# Proton polarisability in the hydrogen hyperfine splitting

## Problem

The hyperfine splitting of ground-state hydrogen is the energy with parallel electron and proton spins minus that with antiparallel spins. Write it as $E_F(1+\Delta_{\rm pol}+\dots)$, where $E_F$ is the Fermi energy. Find $\Delta_{\rm pol}$ and the resulting frequency shift in a model where a virtual photon can excite the proton to the $\Delta$ resonance alone.

Units have $\hbar=c=1$, so masses and the photon momentum scale $Q$ are in MeV.

| Quantity | Value |
|---|---|
| electron mass $m$ | 0.5110 MeV |
| proton mass $M$ | 938.27 MeV |
| fine-structure constant $\alpha$ | 0.007297 |
| Planck constant $h$ | 4.136 × 10⁻¹⁵ eV s |
| anomalous moment $\kappa$ (assumed) | 1.8 |
| resonance mass $M_\Delta$ (assumed) | 1232 MeV |
| form-factor scale $\Lambda$ (assumed) | 800 MeV |

Start from the two-photon-exchange formula, with $m$ neglected inside the loop and the $F_2^2$ term counted as polarisability:

$$\Delta_{\rm pol}=\frac{\alpha m}{2\pi(1+\kappa)M}(\Delta_1+\Delta_2),$$

$$\Delta_1=\frac94\int_0^\infty\frac{dQ^2}{Q^2}\left[F_2^2+\frac{8M^2}{Q^2}\int dx\,\beta_1g_1\right],$$

$$\Delta_2=-24M^2\int_0^\infty\frac{dQ^2}{Q^4}\int dx\,\beta_2g_2.$$

Here $g_1,g_2$ are the inelastic spin structure functions, $x=Q^2/(2M\nu)$, $\nu$ is the photon energy in the proton rest frame, $\tau=\nu^2/Q^2$, and

$$\beta_1=\tfrac49\left[-3\tau+2\tau^2+2(2-\tau)\sqrt{\tau(\tau+1)}\right],$$

$$\beta_2=1+2\tau-2\sqrt{\tau(\tau+1)}.$$

The model assumes:

- $F_2=\kappa F$, with $F=(1+Q^2/\Lambda^2)^{-2}$.
- The resonance has zero width and purely magnetic dipole excitation. Longitudinal–transverse interference, to which $g_1+g_2$ is proportional, then vanishes, so $g_2=-g_1$.
- The resonance saturates the Gerasimov–Drell–Hearn (GDH) sum rule, $\frac{8M^2}{Q^2}\int dx\,g_1\to-\kappa^2$ as $Q^2\to0$, and its strength scales as $F^2$.

## Solution

**1. Locate the resonance.** Energy-momentum conservation, $M^2+2M\nu-Q^2=M_\Delta^2$, gives

$$\nu=\frac{D+Q^2}{2M},\qquad D=M_\Delta^2-M^2.$$

Here $D=$ 6.375 × 10⁵ MeV². With $x_\Delta=Q^2/(D+Q^2)$, the assumptions fix

$$g_1=-g_2=-\frac{\kappa^2Q^2F^2}{8M^2}\,\delta(x-x_\Delta).$$

**2. Apply the sum rule.** Substitution gives

$$\Delta_1=\frac94\kappa^2\int_0^\infty\frac{dQ^2}{Q^2}F^2(1-\beta_1),$$

$$\Delta_2=-3\kappa^2\int_0^\infty\frac{dQ^2}{Q^2}F^2\beta_2.$$

As $Q^2\to0$, $\tau\to\infty$ and $\beta_1\to1$, so the bracket in $\Delta_1$ vanishes. If the resonance supplied a fraction $f\ne1$ of the GDH strength, the integrand would tend to $\frac94\kappa^2(1-f)/Q^2$ and $\Delta_1$ would diverge logarithmically.

**3. Combine the weights.** Set $b=\beta_2=(\sqrt{\tau+1}-\sqrt\tau)^2$. Then $1-\beta_1=(10b-b^2)/9$, and

$$\tfrac94(1-\beta_1)-3\beta_2=-\tfrac14b(2+b).$$

Hence

$$\boxed{\Delta_{\rm pol}=-\frac{\alpha m\kappa^2}{8\pi(1+\kappa)M}\,J},\qquad J=\int_0^\infty\frac{dQ^2}{Q^2}F^2\,b(2+b),$$

$$b=\frac{4M^2Q^2}{\left[D+Q^2+\sqrt{(D+Q^2)^2+4M^2Q^2}\right]^2}.$$

Both $b$ and $J$ are dimensionless. At small $Q^2$, $b\approx M^2Q^2/D^2$, which makes the integral finite. Since $b>0$, the correction is negative.

The positive integrand of $\Delta_1$ is outweighed by the negative one of $\Delta_2$, but most of the two cancels and their sum is much smaller than either. They are plotted per unit $\ln Q$, so that areas give the contributions to the integrals, with $\kappa=$ 1.8, $M_\Delta=$ 1232 MeV and $\Lambda=$ 800 MeV. All three curves are largest in magnitude at $Q$ below $\Lambda$ and vanish towards both small and large $Q$.

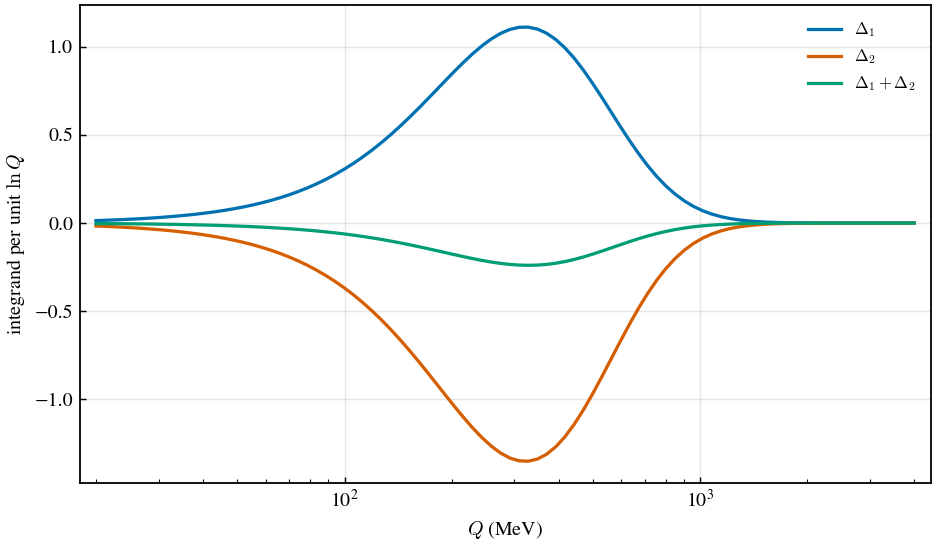

**4. Insert numbers.** Numerical integration gives:

- $\Delta_1=$ 1.74
- $\Delta_2=$ −2.11
- $J=$ 0.457
- $\Delta_{\rm pol}=$ −0.0837 parts per million

**5. Convert to frequency.** The Fermi contact interaction, with electron $g$-factor 2 and the nonrelativistic ground-state density at the proton, gives

$$E_F=\frac83\alpha^4(1+\kappa)\frac{m_r^3}{mM},\qquad m_r=\frac{mM}{m+M}.$$

Thus $E_F=$ 5.883 × 10⁻⁶ eV, or $E_F/h=$ 1.422 × 10⁹ Hz. The model's shift is

$$\delta\nu_{\rm hfs}=\Delta_{\rm pol}E_F/h,$$

which equals **−119 Hz**.